Dear colleague,

Under the premises below, the voltage at which a phase-change cell begins to melt is fixed by the product of its thermal conductivity and electrical resistivity, integrated from the electrode temperature to the melting point. The size and shape of the cell drop out. I derive this from the conservation of charge and energy, find the current, which does carry the geometry, and finish with numbers for a model pillar.

## 1. Premises

The cell is a bounded, connected region $D$ with a piecewise smooth surface and outward unit normal $\mathbf n$. The surface consists of two electrode faces $S_1$ and $S_2$, which do not touch, and the remaining walls. I use SI units and write $\varphi$ for the electric potential, $T$ for the absolute temperature, $\mathbf J$ for the current density and $\mathbf q$ for the heat flux.

**P1. Steady state.** Nothing depends on time, the material is at rest, and the heat source is the Joule heat.

**P2. Local, isotropic transport.** Ohm's and Fourier's laws hold without thermoelectric terms:

$$\mathbf J=-\frac{1}{\rho(T)}\nabla\varphi,\qquad \mathbf q=-k(T)\nabla T. \tag{1}$$

The resistivity $\rho$ and the thermal conductivity $k$ are smooth, positive functions of temperature alone, the same functions at every point, on an interval that contains all temperatures in the cell.

**P3. Ideal electrodes.** Each electrode face is an equipotential, and both are at the same temperature $T_0$. These conditions hold on the cell's side of each contact, so that $V>0$ is the drop across the cell material itself. I put the zero of potential midway between the electrodes:

$$\varphi=+\frac V2\ \text{on } S_1,\qquad \varphi=-\frac V2\ \text{on } S_2,\qquad T=T_0\ \text{on both}. \tag{2}$$

**P4. Insulating walls.** Neither current nor heat crosses the walls: $\mathbf J\cdot\mathbf n=0$ and $\mathbf q\cdot\mathbf n=0$ there.

**P5. Regularity.** The fields $\varphi$ and $T$ are continuous up to the surface and smooth inside, with square-integrable gradients, so that the divergence theorem applies to the fluxes used below.

## 2. A conserved energy flux and its potential

In the steady state no charge accumulates, and the heat leaving a volume element equals the Joule heat released in it. With the electric field $-\nabla\varphi$, these two statements read

$$\nabla\cdot\mathbf J=0,\qquad \nabla\cdot\mathbf q=-\mathbf J\cdot\nabla\varphi. \tag{3}$$

The product rule gives $\nabla\cdot(\varphi\mathbf J)=\mathbf J\cdot\nabla\varphi+\varphi\,\nabla\cdot\mathbf J$, and the last term vanishes by the first of these equations. The Joule heat is therefore itself a divergence, and the second equation becomes

$$\nabla\cdot\mathbf w=0,\qquad \mathbf w=\mathbf q+\varphi\mathbf J. \tag{4}$$

The vector $\mathbf w$ is the total energy flux, thermal plus electrical.

To write its two parts with a common coefficient, define

$$\Theta(T)=\int_{T_0}^{T}k(T')\,\rho(T')\,dT'. \tag{5}$$

The product $k\rho$ has the unit $\mathrm{W\,\Omega/K}=\mathrm{V^2/K}$, so $\Theta$ is a squared voltage. Since $k\rho>0$, the function $\Theta$ increases strictly with $T$ and can be inverted: a value of $\Theta$ determines one temperature.

By the chain rule $\nabla\Theta=k\rho\,\nabla T$, so the heat flux is $\mathbf q=-\nabla\Theta/\rho$. This step needs $k\rho$ to depend on position through $T$ alone, which P2 guarantees. The electrical part is $\varphi\mathbf J=-\varphi\nabla\varphi/\rho=-\nabla(\varphi^2/2)/\rho$. Adding the two gives

$$\mathbf w=-\frac1\rho\nabla\psi,\qquad \psi=\Theta(T)+\frac{\varphi^2}{2}. \tag{6}$$

## 3. The function ψ is constant

On either electrode $\Theta=0$ and $\varphi^2/2=V^2/8$, by (2). Thus $\psi$ has the same value on both, and the difference $u=\psi-V^2/8$ vanishes on $S_1$ and $S_2$. On the walls $\mathbf w\cdot\mathbf n=0$, because P4 removes the normal components of both $\mathbf q$ and $\mathbf J$.

Now take the divergence of $u\mathbf w$. By (4) and (6),

$$\nabla\cdot(u\mathbf w)=\mathbf w\cdot\nabla u+u\,\nabla\cdot\mathbf w=-\frac{|\nabla u|^2}{\rho}.$$

Integrating over the cell and applying the divergence theorem, we obtain

$$\int_D\frac{|\nabla u|^2}{\rho}\,d^3r=-\oint u\,\mathbf w\cdot\mathbf n\,dS=0. \tag{7}$$

The surface integral is zero because $u$ vanishes on the electrodes and $\mathbf w\cdot\mathbf n$ on the walls. The volume integrand is continuous and nowhere negative, so it vanishes throughout the cell. The dependence of $\rho$ on the unknown temperature field does not affect this conclusion, which uses its sign and nothing more.

Hence $\nabla u=0$. As the cell is connected, $u$ is a single constant, and its value on the electrodes makes that constant zero. At every point of the cell, therefore,

$$\Theta(T)=\frac{V^2}{8}-\frac{\varphi^2}{2}. \tag{8}$$

The local temperature is a function of the local potential, so every equipotential surface is an isotherm.

A constant $\psi$ also means $\mathbf w=0$, that is, $\mathbf q=-\varphi\mathbf J$. Let $I$ be the current that enters through $S_1$ and leaves through $S_2$. The outward flux of $\mathbf J$ is then $-I$ on $S_1$, where $\varphi=V/2$, and $+I$ on $S_2$, where $\varphi=-V/2$. The outward heat flow is $IV/2$ on each. The two electrodes remove equal halves of the power, even when their areas differ.

## 4. Peak temperature and melting voltage

The potential obeys $\nabla\cdot(\rho^{-1}\nabla\varphi)=0$, with a positive, bounded coefficient and no flux through the walls. The maximum principle for such an equation confines $\varphi$ between its electrode values, $|\varphi|\le V/2$. By (8), $\Theta\ge0$, so no point is colder than the electrodes.

The right side of (8) cannot exceed $V^2/8$, and it takes that value where $\varphi=0$. Such points exist: along any path through the cell from $S_1$ to $S_2$, the continuous potential passes from $V/2$ to $-V/2$ and must cross zero. Since $\Theta$ increases with $T$, these points are the hottest, and their temperature $T_{\max}$ satisfies

$$\boxed{\;\int_{T_0}^{T_{\max}}k(T)\,\rho(T)\,dT=\frac{V^2}{8}\;} \tag{9}$$

No length, area or angle appears. Equation (9) holds for every cell that meets P1 to P5, whatever its shape. For constant $k$ and $\rho$ it reduces to $T_{\max}-T_0=V^2/(8k\rho)$.

Let $T_m>T_0$ be the melting temperature, and define the melting voltage $V_m$ as the drop at which $T_{\max}$ reaches $T_m$. Then

$$V_m=\left[\,8\int_{T_0}^{T_m}k\rho\,dT\right]^{1/2}. \tag{10}$$

For $V<V_m$ the whole cell is below $T_m$, so the functions needed in (10) are those of the solid. At $V=V_m$ the whole surface $\varphi=0$ reaches $T_m$ together, and we have just seen that every path between the electrodes crosses this surface. Equation (10) thus marks the onset of melting across the entire current path.

A lower bound follows if the carriers obey the Wiedemann–Franz law, as degenerate carriers with elastic scattering do. They then contribute $\mathcal LT/\rho$ to $k$, where $\mathcal L=\pi^2k_B^2/(3e^2)$, with $k_B$ the Boltzmann constant and $e$ the elementary charge. Write $k=k_{\rm ph}+\mathcal LT/\rho$, with a lattice part $k_{\rm ph}\ge0$. The resistivity cancels from the carriers' share of $k\rho$, and (10) gives

$$V_m^2=4\mathcal L\,(T_m^2-T_0^2)+8\int_{T_0}^{T_m}k_{\rm ph}\,\rho\,dT\;\ge\;4\mathcal L\,(T_m^2-T_0^2). \tag{11}$$

## 5. The current carries the geometry

So far I have shown what a steady state must satisfy. I now construct it for $0<V\le V_m$, and the construction yields the current.

Inverting (8) gives the temperature as an even function $T(\varphi)$. Use it to define

$$\chi(\varphi)=\int_0^{\varphi}\frac{d\varphi'}{\rho(T(\varphi'))},\qquad G(V)=\int_{-V/2}^{V/2}\frac{d\varphi'}{\rho(T(\varphi'))}. \tag{12}$$

Both are fixed by the material functions, $T_0$ and $V$. The function $\chi$ is odd and strictly increasing, and it equals $\pm G/2$ on the electrodes. By the chain rule $\mathbf J=-\nabla\chi$, so charge conservation becomes Laplace's equation, $\nabla^2\chi=0$. Consequently $\chi=Gf$, where $f$ is the unique solution of

$$\nabla^2f=0,\qquad f=\tfrac12\ \text{on } S_1,\qquad f=-\tfrac12\ \text{on } S_2,\qquad \mathbf n\cdot\nabla f=0\ \text{on the walls}. \tag{13}$$

This problem contains the shape of the cell and no material property.

Conversely, given $f$, set $\chi=Gf$, invert (12) to obtain $\varphi$, and take $T$ from (8). The resulting fields meet (2) and have $\nabla\cdot\mathbf J=0$ and $\mathbf q=-\varphi\mathbf J$. It follows that $\nabla\cdot\mathbf q=-\mathbf J\cdot\nabla\varphi$ and that neither flux crosses the walls. A steady state therefore exists at each such voltage, and it is unique because each step of the construction was forced. Its hottest surface is $f=0$, whose position does not change with voltage.

Integrating $-\mathbf J\cdot\mathbf n=G\,\mathbf n\cdot\nabla f$ over $S_1$ gives the current:

$$I=\Lambda\,G(V),\qquad \Lambda=\int_{S_1}\mathbf n\cdot\nabla f\,dS. \tag{14}$$

The shape enters through the single length $\Lambda$. With $G_m=G(V_m)$, the melting current is $I_m=\Lambda G_m$ and the melting power is $P_m=\Lambda G_mV_m$. If you multiply every dimension of a cell by a common factor, the area in (14) scales as its square and the gradient as its inverse. Then $\Lambda$, $I_m$ and $P_m$ are multiplied by that factor, while $V_m$ stays fixed.

As $V\to0$ the cell is at $T_0$ and $G\to V/\rho_0$, where $\rho_0=\rho(T_0)$. The low-voltage resistance is thus $R_0=\rho_0/\Lambda$, and (14) can be written $IR_0=\rho_0G(V)$. This gives you a test of the premises: for cells of one material at one $T_0$ that satisfy them, plots of $IR_0$ against $V$ fall on one curve up to $V_m$.

## 6. Two shapes solved directly

**A tapered cell.** Take the region between concentric spheres of radii $r_1<r_2$, cut out by a cone of solid angle $\Omega$ with its apex at their centre. The spherical caps are the electrodes, the smaller being $S_1$, and for this check $k$ and $\rho$ are constant. The current is radial with density $I/(\Omega r^2)$, so the heat equation in (3) is

$$\frac{k}{r^2}\frac{d}{dr}\left(r^2\frac{dT}{dr}\right)=-\frac{\rho I^2}{\Omega^2r^4}.$$

With $\xi=1/r$ the left side becomes $k\xi^4\,d^2T/d\xi^2$, and the factor $\xi^4$ cancels. The second derivative is then constant, and the solution equal to $T_0$ at $\xi_1=1/r_1$ and $\xi_2=1/r_2$ is

$$T-T_0=\frac{\rho I^2}{2k\Omega^2}(\xi_1-\xi)(\xi-\xi_2).$$

Integrating the electric field from $r_1$ to $r_2$ gives $V=\rho I(\xi_1-\xi_2)/\Omega$. The parabola peaks midway between $\xi_1$ and $\xi_2$, with height $\rho I^2(\xi_1-\xi_2)^2/(8k\Omega^2)=V^2/(8k\rho)$, in agreement with (9). The length $\Lambda=\rho I/V$ and the radius $r_*$ of the hottest surface are

$$\Lambda=\frac{\Omega\,r_1r_2}{r_2-r_1},\qquad r_*=\frac{2r_1r_2}{r_1+r_2}. \tag{15}$$

By Section 5, both expressions remain valid when $k$ and $\rho$ depend on temperature.

**A pillar with temperature-dependent resistivity.** Take a cylinder of cross-section $A$ occupying $-L/2\le x\le L/2$, with $S_1$ at $x=-L/2$. Here $f=-x/L$ and $\Lambda=A/L$, and the current density $J=I/A$ is uniform. Let $k$ be constant and let the resistivity fall linearly, staying positive up to $T_m$:

$$\rho=\rho_0\,y,\qquad y=1-b\,(T-T_0),\qquad b>0. \tag{16}$$

Define the voltage $U=\sqrt{k\rho_0/b}$. Since $dT=-dy/b$, the integral (5) is $\Theta=U^2(1-y^2)/2$.

With primes now denoting derivatives in $x$, the heat equation $kT''=-\rho J^2$ becomes $y''=m^2y$, where $m=J\rho_0/U$. Equal end temperatures select the even solution $y=y_c\cosh mx$, in which $y_c$ is the value at the centre. Put $s=mL/2$. Integrating the field $\rho J$ along the pillar, and using the definition of $m$, we find

$$V=2U\,y_c\sinh s,\qquad JL=\frac{2Us}{\rho_0}. \tag{17}$$

The condition $T=T_0$ at the ends is $y_c\cosh s=1$, which implies $1-y_c^2=y_c^2\sinh^2s$. At the centre, therefore, $\Theta=U^2y_c^2\sinh^2s/2=V^2/8$. This is (9) again, obtained without the argument of Section 3. Solving it for the peak temperature gives

$$T_{\max}=T_0+\frac1b\left(1-\sqrt{1-\frac{V^2}{4U^2}}\right). \tag{18}$$

At the onset of melting $y_c=\rho_m/\rho_0$, where $\rho_m=\rho(T_m)$. The mean of the linear resistivity over the interval in (10) is $(\rho_0+\rho_m)/2$, and $G=I/\Lambda=JL$. Hence

$$V_m=2\sqrt{k(\rho_0+\rho_m)(T_m-T_0)},\qquad G_m=\frac{2U}{\rho_0}\operatorname{arcosh}\frac{\rho_0}{\rho_m}. \tag{19}$$

## 7. How the contacts bring the geometry back

Suppose first that a resistance $R_s$ lies in series with the cell while the faces stay at $T_0$. The cell still melts at the drop $V_m$, but your source must supply $V_m+R_s\Lambda G_m$, which depends on the shape. You must therefore subtract $IR_s$ from the source voltage before using (9).

Suppose next that each face of the pillar is separated from a reservoir at $T_0$ by a thermal boundary resistance $r_b$, defined as the temperature jump per unit heat flux. This replaces the thermal part of P3 by $T-T_0=\mp r_bkT'$ at $x=\pm L/2$, which in terms of $y$ reads $y\pm r_bky'=1$. The two conditions are mirror images, so the solution is still even and (17) still holds. Inserting $y=y_c\cosh mx$ and the melting condition $y_c=\rho_m/\rho_0$ gives

$$\cosh s+\frac{2r_bk}{L}\,s\sinh s=\frac{\rho_0}{\rho_m},\qquad V_m^{(b)}=2U\,\frac{\rho_m}{\rho_0}\sinh s, \tag{20}$$

where $V_m^{(b)}$ is the melting voltage with this boundary resistance.

The left side of the first equation rises from 1 without bound as $s$ grows, so there is one positive root. Increasing $r_b/L$ lowers that root and with it $V_m^{(b)}$. The melting voltage now depends on the length of the pillar, though not on its cross-section. Each face passes half the power and so sits at $T_s=T_0+r_bJV/2$. Equation (9) remains true with $T_s$ as its lower limit, but $T_s$ depends on the geometry.

## 8. Numbers for a model pillar

I represent a crystalline Ge₂Sb₂Te₅ pillar between TiN electrodes by a model: electrodes that obey P3 at $T_0$ = 300 K, walls that obey P4, and a cell material that obeys (16). Its parameters are assumed round values, so the results belong to the model and are not data on either compound. I assume a melting temperature $T_m$ = 900 K, a thermal conductivity $k$ = 1 W/(m K), and a resistivity falling from $\rho_0$ = 10⁻⁴ Ω m at $T_0$ to $\rho_m$ = 5 × 10⁻⁵ Ω m at $T_m$.

These values give $b=(1-\rho_m/\rho_0)/(T_m-T_0)$ = 8.33 × 10⁻⁴ K⁻¹ and $U$ = 0.346 V. From (19), the melting voltage is

**$V_m$ = 0.600 V,**

and $G_m$ = 0.00912 mA per nanometre of $\Lambda$. At half of this voltage, (18) gives a peak temperature of 418 K.

The ratio $k\rho/(\mathcal LT)$ is smallest at $T_m$, where it equals 2.27. It thus exceeds 1 over the whole interval, and the model admits the decomposition used in (11). That bound is 0.265 V, below $V_m$ as required.

The table applies (14) to three circular pillars of diameter $d$, for which $\Lambda=\pi d^2/(4L)$. Its last row is a tapered cell of the same model material, with $r_1$ = 20 nm, $r_2$ = 100 nm and $\Omega$ = 1 sr.

| Cell | $\Lambda$ (nm) | $R_0$ (kΩ) | $I_m$ (mA) | $P_m$ (mW) | $V_m$ (V) |
|---|---|---|---|---|---|
| $d$ = 40 nm, $L$ = 80 nm | 15.7 | 6.37 | 0.143 | 0.0860 | 0.600 |
| $d$ = 20 nm, $L$ = 80 nm | 3.93 | 25.5 | 0.0358 | 0.0215 | 0.600 |
| $d$ = 40 nm, $L$ = 40 nm | 31.4 | 3.18 | 0.287 | 0.172 | 0.600 |
| Tapered | 25 | 4 | 0.228 | 0.137 | 0.600 |

The melting currents span a factor of 8.0 at one and the same voltage. In all four cells the resistance $V/I$ at the onset of melting is the same fraction of $R_0$, namely $V_m/(\rho_0G_m)$ = 0.658. The pillars begin to melt on their midplanes, whereas by (15) the tapered cell begins 13.3 nm from its small electrode, in a gap of 80 nm.

Finally, give each face of the pillars an assumed boundary resistance $r_b$ = 10⁻⁸ m² K/W. For $L$ = 80 nm, (20) yields a melting voltage of 0.453 V, with the faces at 512 K. For $L$ = 40 nm it yields 0.379 V, with the faces at 611 K. With the faces held at $T_0$, you would find both pillars beginning to melt at 0.600 V.

The plot below shows the melting voltage $V_m^{(b)}$ from (20) against the pillar length for $r_b$ = 10⁻⁸ m² K/W and for values ten times smaller and larger, with the same model material and the reservoirs at $T_0$ = 300 K. Ideal electrodes give the horizontal line at $V_m$ = 0.600 V, whatever the size or shape of the cell. A boundary resistance lowers the melting voltage, the more so the shorter the pillar, and each curve approaches the line only when $L$ is much larger than $2r_bk$.

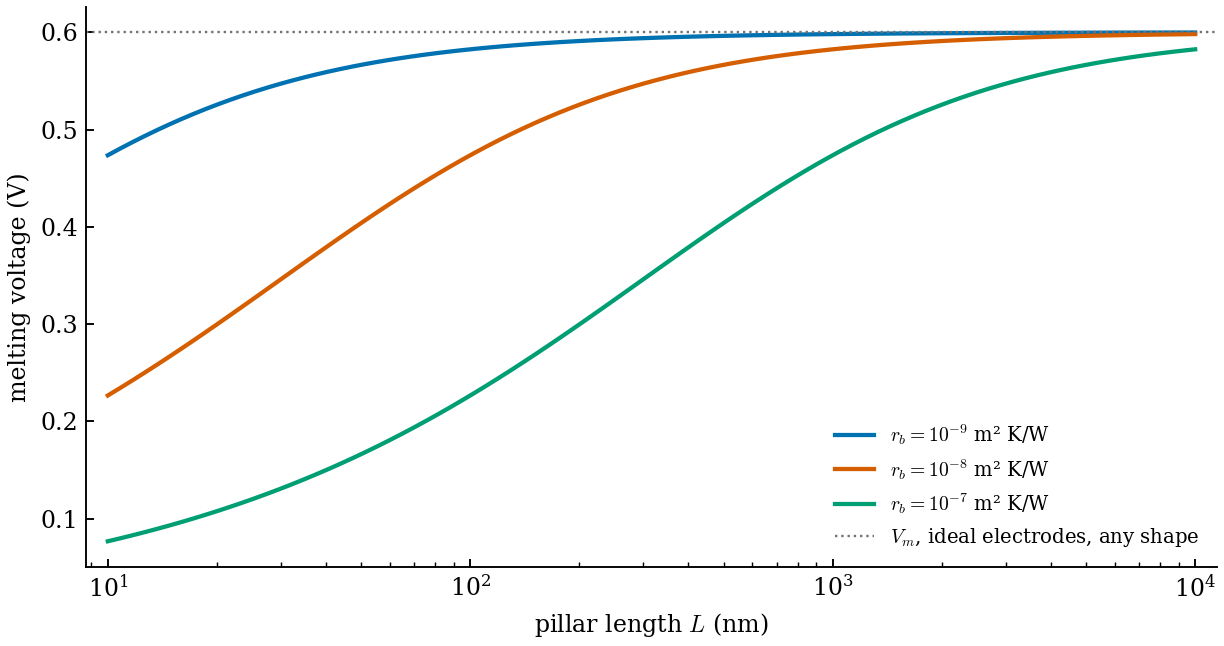

